# Why does a fourth-order splitting of the propagator need steps backward in time?

## Question

I am building the real-time path integral for $H=H_A+H_B$ by cutting $e^{-iHt/\hbar}$ into short steps of length $\epsilon$ and splitting each step into factors that contain $H_A$ or $H_B$ alone. The symmetric splitting $S_2(\epsilon)$ is of second order. I have read that the "triple jump"

$$S_2(s\epsilon)\,S_2\big((1-2s)\epsilon\big)\,S_2(s\epsilon)$$

is of fourth order for a suitable $s$, but this $s$ exceeds 1, so the middle step runs backward in time.

Where does the value of $s$ come from? Could a longer product reach third or fourth order with forward steps alone? I would like to see a proof, and also what the backward step does in the sum over paths of a transverse-field Ising chain.

## Answer

The value of $s$ is the real root of $2s^3+(1-2s)^3=0$, which is the condition that the cubic errors of the three steps cancel. A longer product does not remove the backward steps: with real coefficients, order three or higher requires a backward step with $H_A$ and also a backward step with $H_B$.

### 1. Premises and conventions

**Operators.** Let $H_A$ and $H_B$ be time-independent Hermitian matrices on a space of finite dimension. Define

$$A=-\frac{iH_A}{\hbar},\qquad B=-\frac{iH_B}{\hbar},\qquad L=A+B,\qquad U(t)=e^{tL}.$$

The matrices $A$ and $B$ are anti-Hermitian, so $e^{\tau A}$ and $e^{\tau B}$ are unitary for real $\tau$ of either sign.

**Splittings.** A splitting is a finite product

$$P(\epsilon)=e^{a_1\epsilon A}e^{b_1\epsilon B}\,e^{a_2\epsilon A}e^{b_2\epsilon B}\cdots e^{a_m\epsilon A}e^{b_m\epsilon B},\tag{1}$$

whose coefficients are real and independent of $A$, $B$ and $\epsilon$. Zero coefficients are allowed, so the product may begin and end with either operator.

**Order.** A splitting has order $p$ if $P(\epsilon)-U(\epsilon)=O(\epsilon^{p+1})$ for every pair $H_A$, $H_B$ in every finite dimension. With this convention a splitting of order $p$ also meets the conditions of all lower orders.

**Logarithms.** For small $\epsilon$ the product is close to the identity, and $\log P$ means the power series in $P-1$. It is analytic in $\epsilon$ and obeys $\log P^{-1}=-\log P$. For small matrices $X$ and $Y$ the Baker–Campbell–Hausdorff theorem gives

$$\log\left(e^Xe^Y\right)=X+Y+\tfrac12[X,Y]+\dots,$$

where each further term consists of repeated commutators of $X$ and $Y$ with $[X,Y]$.

The order controls the error at a fixed time $t=n\epsilon>0$. In the identity

$$P^n-U^n=\sum_{l=0}^{n-1}P^{\,n-1-l}\,(P-U)\,U^{l},$$

with $P$ and $U$ taken at $\epsilon$, the intermediate terms on the right cancel in pairs. Unitary factors do not change the operator norm. Hence, if $\|P-U\|\le\kappa\epsilon^{p+1}$ for small $\epsilon$, with a constant $\kappa$ that depends on the splitting and on $A$ and $B$, then

$$\|P(\epsilon)^n-U(t)\|\le n\kappa\epsilon^{p+1}=\kappa\,t\,\epsilon^{p}.\tag{2}$$

The signs of the coefficients do not enter this argument.

### 2. The symmetric step and its error

Call a product *symmetric* if $P(-\epsilon)=P(\epsilon)^{-1}$. A product of exponentials that reads the same from both ends has this property, because inversion reverses the order of the factors and changes the sign of each exponent. Taking logarithms gives

$$\log P(-\epsilon)=-\log P(\epsilon).\tag{3}$$

The logarithm of a symmetric product therefore contains no even powers of $\epsilon$.

The basic step

$$S_2(\epsilon)=e^{\epsilon A/2}\,e^{\epsilon B}\,e^{\epsilon A/2}$$

is symmetric. Multiply out its three exponential series, keeping the order of the factors. The coefficient of $\epsilon$ is $A+B=L$, and that of $\epsilon^2$ is $\tfrac12(A^2+AB+BA+B^2)=\tfrac12L^2$. Both agree with those of $U(\epsilon)$, so $S_2$ has order two. The coefficient of $\epsilon^3$ is

$$\tfrac16(A^3+B^3)+\tfrac18(A^2B+BA^2)+\tfrac14ABA+\tfrac14(AB^2+B^2A).$$

In $U(\epsilon)$ it is $L^3/6$, in which each of the eight ordered products of three factors has the weight $1/6$. The difference is

$$C=-\tfrac1{24}(A^2B-2ABA+BA^2)+\tfrac1{12}(B^2A-2BAB+AB^2),$$

or, written with commutators,

$$C=-\tfrac1{24}[A,[A,B]]+\tfrac1{12}[B,[B,A]].\tag{4}$$

By (3), the logarithm of $S_2$ has the form $\epsilon L+\epsilon^3C'+O(\epsilon^5)$. Exponentiating it gives $L^3/6+C'$ as the coefficient of $\epsilon^3$, so $C'=C$:

$$\log S_2(\epsilon)=\epsilon L+\epsilon^3C+O(\epsilon^5).\tag{5}$$

The matrix $C$ does not vanish identically. For the Pauli matrices, the choice $A=i\sigma^x$, $B=i\sigma^z$ (in units of inverse time) gives $C=i\sigma^z/6-i\sigma^x/3$.

### 3. The triple jump

Take three symmetric steps with real relative lengths $s$, $r$, $s$:

$$T(\epsilon)=S_2(s\epsilon)\,S_2(r\epsilon)\,S_2(s\epsilon).$$

By (5), a step of relative length $c$ is the exponential of

$$X_c=c\,\epsilon L+c^3\epsilon^3C+O(\epsilon^5).$$

The leading terms of any two such exponents are multiples of the same matrix $L$ and commute. Their commutator thus starts at the fourth power:

$$[X_s,X_r]=(sr^3-s^3r)\,\epsilon^4[L,C]+O(\epsilon^6).$$

The Baker–Campbell–Hausdorff theorem then gives $\log(e^{X_s}e^{X_r})=X_s+X_r+O(\epsilon^4)$. This exponent is again a multiple of $\epsilon L$ plus $O(\epsilon^3)$, so the same reasoning applies when the third factor is attached, and $\log T=2X_s+X_r+O(\epsilon^4)$.

The product $T$ reads the same from both ends. By (3) its logarithm has no $\epsilon^4$ term, which leaves

$$\log T(\epsilon)=(2s+r)\,\epsilon L+(2s^3+r^3)\,\epsilon^3C+O(\epsilon^5).\tag{6}$$

Since neither $L$ nor $C$ vanishes identically, the right side equals $\epsilon L+O(\epsilon^5)$ for all pairs if and only if

$$2s+r=1,\qquad 2s^3+r^3=0.\tag{7}$$

The first condition makes the three steps add up to $\epsilon$. Inserting it in the second gives

$$g(s)\equiv2s^3+(1-2s)^3=0.$$

Forward steps correspond to $0\le s\le\tfrac12$. In this interval $g'(s)=6s^2-6(1-2s)^2$ changes sign once, from negative to positive, at $s=\tfrac13$. Three equal steps thus give the smallest cubic error that forward steps can reach in $T$, with $g(\tfrac13)=\tfrac19$, and the zero of $g$ lies outside the interval.

A real number has one real cube root, so the second condition in (7) is equivalent to $r=-2^{1/3}s$. The first then reads $(2-2^{1/3})s=1$, and the unique real solution is

$$\boxed{\,s=\frac{1}{2-2^{1/3}},\qquad r=1-2s=-\frac{2^{1/3}}{2-2^{1/3}}\,}\tag{8}$$

Numerically, $s$ = 1.351 and $r$ = −1.702. Call the product with these values $S_4$. The exponential is a smooth function of its matrix argument, so $\log S_4=\epsilon L+O(\epsilon^5)$ implies $S_4-U=O(\epsilon^5)$. The triple jump has order four, and by (2) its error at fixed time is $O(\epsilon^4)$.

Merging neighbouring exponentials of $A$ and using $s+r=1-s$ brings it to the form (1):

$$S_4=e^{\frac s2\epsilon A}\,e^{s\epsilon B}\,e^{\frac{1-s}2\epsilon A}\,e^{r\epsilon B}\,e^{\frac{1-s}2\epsilon A}\,e^{s\epsilon B}\,e^{\frac s2\epsilon A}.\tag{9}$$

The outer coefficients of $A$ are $s/2$ = 0.6756 and the inner ones are $(1-s)/2$ = −0.1756. Both $A$ and $B$ therefore occur with a negative coefficient.

### 4. Negative coefficients are necessary

**Theorem** (Sheng–Suzuki, in the Goldman–Kaper form). If a splitting (1) with real coefficients has order three or higher, then at least one $a_k$ is negative and at least one $b_k$ is negative.

The proof extracts four conditions on the coefficients and combines them into two weighted sums that have to vanish. It assumes no symmetry of the product.

**Step 1: the order conditions extend to arbitrary matrices.** Any complex matrix can be written as $A=A_1+iA_2$ with the anti-Hermitian matrices

$$A_1=\frac{A-A^\dagger}{2},\qquad A_2=\frac{A+A^\dagger}{2i},$$

and likewise $B=B_1+iB_2$. For real $\lambda$ the pair $A_1+\lambda A_2$, $B_1+\lambda B_2$ is anti-Hermitian, so for this pair the coefficients of $\epsilon$, $\epsilon^2$ and $\epsilon^3$ in $P-U$ vanish by assumption. Their entries are polynomials in $\lambda$. A polynomial that vanishes on the real axis vanishes identically, and in particular at $\lambda=i$. We may therefore test the splitting on any pair of complex matrices.

**Step 2: four conditions.** Define the partial sums

$$x_k=a_1+\dots+a_k,\qquad y_k=b_1+\dots+b_k,\qquad x_0=y_0=0.$$

For $B=0$ the product is $e^{x_m\epsilon A}$, and for $A=0$ it is $e^{y_m\epsilon B}$. Agreement with $U$ at first order requires

$$x_m=1,\qquad y_m=1.\tag{10}$$

Next let $E_{\mu\nu}$ be the $4\times4$ matrix with a 1 in row $\mu$ and column $\nu$ and zeros elsewhere, and choose

$$A=E_{12}+E_{23},\qquad B=E_{34}.$$

A product of these matrices has a nonzero $(1,4)$ entry if it leads along the indices $1\to2\to3\to4$, and a zero entry otherwise. The first two links belong to $A$ and the last to $B$, so this entry picks out the coefficient of $A^2B$. In $U(\epsilon)$ that coefficient is $\epsilon^3/6$.

In $P(\epsilon)$, suppose that the single $B$ comes from the factor $e^{b_k\epsilon B}$, which supplies $b_k\epsilon$. All other exponentials of $B$, and all exponentials of $A$ to its right, contribute the identity. The exponentials of $A$ to its left merge into $e^{x_k\epsilon A}$, which supplies $x_k^2\epsilon^2/2$. Summing over $k$ gives $\tfrac12\epsilon^3\sum_kb_kx_k^2$.

Exchanging the two test matrices picks out the coefficient of $B^2A$ in the same way. The exponentials of $B$ to the left of $e^{a_k\epsilon A}$ merge into $e^{y_{k-1}\epsilon B}$, so this coefficient is $\tfrac12\epsilon^3\sum_ka_ky_{k-1}^2$. Order three thus requires

$$Q_1\equiv\sum_{k=1}^m b_kx_k^2=\frac13,\qquad Q_2\equiv\sum_{k=1}^m a_ky_{k-1}^2=\frac13.\tag{11}$$

**Step 3: the conditions as line integrals.** Associate with the splitting a staircase $\gamma$ in the $(x,y)$ plane. The factor $e^{a_k\epsilon A}$ is the horizontal segment from $(x_{k-1},y_{k-1})$ to $(x_k,y_{k-1})$. The factor $e^{b_k\epsilon B}$ is the vertical segment from $(x_k,y_{k-1})$ to $(x_k,y_k)$. A negative coefficient is a segment that runs to the left or downward. By (10), the staircase leads from $(0,0)$ to $(1,1)$.

On a vertical segment $x$ is constant, and on a horizontal one $y$ is constant. The two sums in (11) are therefore

$$Q_1=\int_\gamma x^2\,dy,\qquad Q_2=\int_\gamma y^2\,dx.$$

**Step 4: a sum rule.** The integral of a total differential is fixed by the end points, whichever way the segments run. This gives $\int_\gamma x^2dx=\int_\gamma y^2dy=\tfrac13$. From $d(xy^2)=y^2dx+2xy\,dy$ and $d(x^2y)=x^2dy+2xy\,dx$ it also gives

$$\int_\gamma2xy\,dy=1-Q_2,\qquad\int_\gamma2xy\,dx=1-Q_1.$$

Now expand the square of $x-y$:

$$\int_\gamma(x-y)^2dy=Q_1-(1-Q_2)+\tfrac13=Q_1+Q_2-\tfrac23,$$

$$\int_\gamma(x-y)^2dx=\tfrac13-(1-Q_1)+Q_2=Q_1+Q_2-\tfrac23.$$

By (11), both integrals vanish for a splitting of order three.

**Step 5: the signs.** Evaluate the same integrals segment by segment. On the $k$-th vertical segment, $x-y$ varies linearly over an interval of length $|b_k|$. Its mean square is the square of its midpoint value plus $b_k^2/12$, so the segment contributes $b_kw_k$ to the first integral, with

$$w_k=\left(x_k-\frac{y_{k-1}+y_k}{2}\right)^2+\frac{b_k^2}{12}.$$

In the same way the $k$-th horizontal segment contributes $a_kv_k$ to the second integral, with

$$v_k=\left(\frac{x_{k-1}+x_k}{2}-y_{k-1}\right)^2+\frac{a_k^2}{12}.$$

Order three therefore requires

$$\boxed{\,\sum_{k=1}^m b_kw_k=0,\qquad\sum_{k=1}^m a_kv_k=0\,}\tag{12}$$

Every $w_k$ is non-negative, and $w_k>0$ whenever $b_k\ne0$. Since the $b_k$ add up to 1, at least one of them is positive and contributes a positive term to the first sum. The sum can vanish only if another term is negative, which requires a negative $b_k$. The $a_k$ also add up to 1, so the same argument applied to the second sum yields a negative $a_k$. This proves the theorem for every finite $m$. ∎

For the product (9), with any $s$ and $r=1-2s$, the midpoints of the three vertical segments lie on the diagonal $x=y$. The weights reduce to $w_k=b_k^2/12$, and the first sum in (12) becomes $(2s^3+r^3)/12$. The cubic condition in (7) is thus a special case of the sum rule.

The theorem holds under the premises of section 1: the factors are exponentials of $A$ or of $B$, the coefficients are real constants, and the order is demanded for every pair of operators.

### 5. The backward step in the sum over paths

Let $|z\rangle$ be an orthonormal eigenbasis of $H_A$, with eigenvalues $V(z)$. The product $S_4(\epsilon)^n$ consists of $M=3n$ symmetric steps, whose durations $\tau_l$ repeat the pattern $s\epsilon,\ r\epsilon,\ s\epsilon$. Inserting $\sum_z|z\rangle\langle z|=1$ between neighbouring steps gives

$$\langle z_M|S_4^n|z_0\rangle=\sum_{z_1,\dots,z_{M-1}}\ \prod_{l=1}^{M}\langle z_l|e^{\tau_lB}|z_{l-1}\rangle\,\exp\left[-\frac{i\tau_l}{\hbar}\,\frac{V(z_l)+V(z_{l-1})}{2}\right].\tag{13}$$

By (2), this sum over paths equals $\langle z_M|U(t)|z_0\rangle$ up to $O(\epsilon^4)$.

For the transverse-field Ising chain, take a model row of $N$ semiconductor double quantum dots with one electron in each. The eigenvalue $\pm1$ of $\sigma_j^z$ tells which dot of pair $j$ is occupied. The model has a coupling $J$ between neighbouring pairs and a tunnelling amplitude $\Gamma>0$ within each pair, which acts as the transverse field. With open ends,

$$H_A=-J\sum_{j=1}^{N-1}\sigma_j^z\sigma_{j+1}^z,\qquad H_B=-\Gamma\sum_{j=1}^{N}\sigma_j^x.\tag{14}$$

The label $z$ is now a configuration of $N$ Ising spins. The $\sigma_j^x$ commute with each other and square to 1, so

$$e^{\tau B}=\prod_{j=1}^N\left(\cos\theta+i\sigma_j^x\sin\theta\right),\qquad\theta=\frac{\Gamma\tau}{\hbar}.$$

If the configurations $z$ and $z'$ differ at $f$ sites, then

$$\langle z'|e^{\tau B}|z\rangle=(\cos\theta)^{N-f}\,(i\sin\theta)^{f}.\tag{15}$$

Reversing the sign of $\tau$ turns both (15) and the phase factor in (13) into their complex conjugates. A backward slice in real time thus has amplitudes of the same modulus as a forward slice of equal length, and it remains unitary.

For the thermal density matrix $e^{-\beta H}$, with $\beta$ the inverse temperature in energy units, replace $A$, $B$ and $\epsilon$ by $-H_A$, $-H_B$ and $\beta/n$. By step 1 a splitting keeps its order under this replacement. The factors containing $H_A$ become positive numbers, and (15) becomes $(\cosh\theta)^{N-f}(\sinh\theta)^f$ with $\theta=b_k\Gamma\beta/n$. Consider a closed path that flips one spin in a slice with $b_k<0$, flips it back in a slice with $b_k>0$, and has no other flips. Its weight is negative. The theorem guarantees slices of both kinds, so in this basis every splitting (1) of order three or higher produces negative weights in the path sum for $\mathrm{Tr}\,e^{-\beta H}$.

### 6. Numerical illustration

Take the chain (14) with three sites and the assumed model parameters $J$ = 0.1 meV and $\Gamma$ = 0.08 meV. Propagate it in real time for $t$ = 20 ps, so that $Jt/\hbar$ = 3.04 and $\Gamma t/\hbar$ = 2.43. Measure the error by

$$\delta=\sqrt{\frac{\mathrm{Tr}\,D^\dagger D}{2^N}},\qquad D=T(t/n)^n-U(t),$$

where $U(t)$ is computed as the exponential of the full $8\times8$ matrix $tL$. This $\delta$ is the root mean square of the error in the final state vector, taken over all initial configurations. It cannot exceed $\|D\|$, so the bound (2) applies to it.

The table compares two choices of $s$ with the same number $3n$ of slices. The error $\delta_2$ belongs to three equal forward steps, $s=\tfrac13$, and the error $\delta_4$ belongs to the triple jump (8).

| $n$ | $\epsilon$ (ps) | $\delta_2$, forward steps | $\delta_4$, triple jump |
|---|---|---|---|
| 16 | 1.25 | 0.00357 | 0.00609 |
| 32 | 0.625 | 8.90 × 10⁻⁴ | 4.10 × 10⁻⁴ |
| 64 | 0.312 | 2.23 × 10⁻⁴ | 2.61 × 10⁻⁵ |
| 128 | 0.156 | 5.56 × 10⁻⁵ | 1.64 × 10⁻⁶ |

Between the last two rows the step is halved. This divides $\delta_2$ by 4.00 and $\delta_4$ by 15.9, in agreement with the factors $2^2$ and $2^4$ for errors proportional to $\epsilon^2$ and $\epsilon^4$.

In the last row each triple jump goes forward by 0.211 ps, backward by 0.266 ps and forward again by 0.211 ps. For this model chain the resulting error is smaller by a factor of 33.9 than that of the same number of equal forward slices.

Compared with three equal forward steps, the triple jump is the more accurate choice only when $\epsilon$ is short enough. The figure shows the tabulated errors on a logarithmic scale against $\epsilon$, for $J$ = 0.1 meV, $\Gamma$ = 0.08 meV and $t$ = 20 ps, together with the power laws $\epsilon^2$ and $\epsilon^4$ drawn through the values of the last row. The two curves cross near $\epsilon$ = 0.9 ps, and below this step the ratio $\delta_2/\delta_4$ grows as $\epsilon^{-2}$.

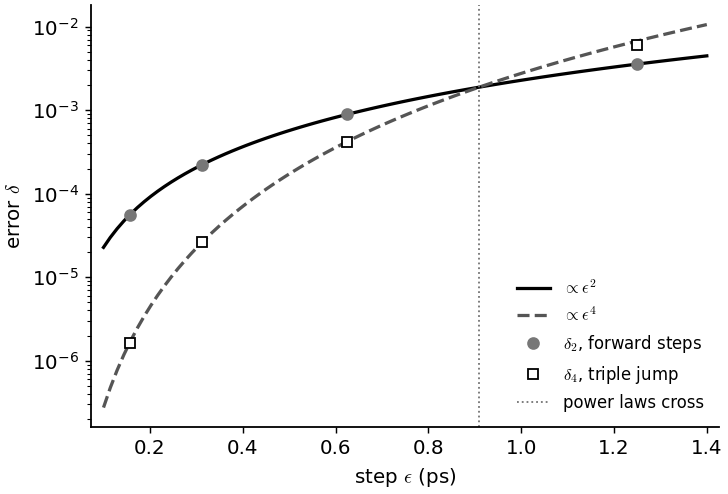

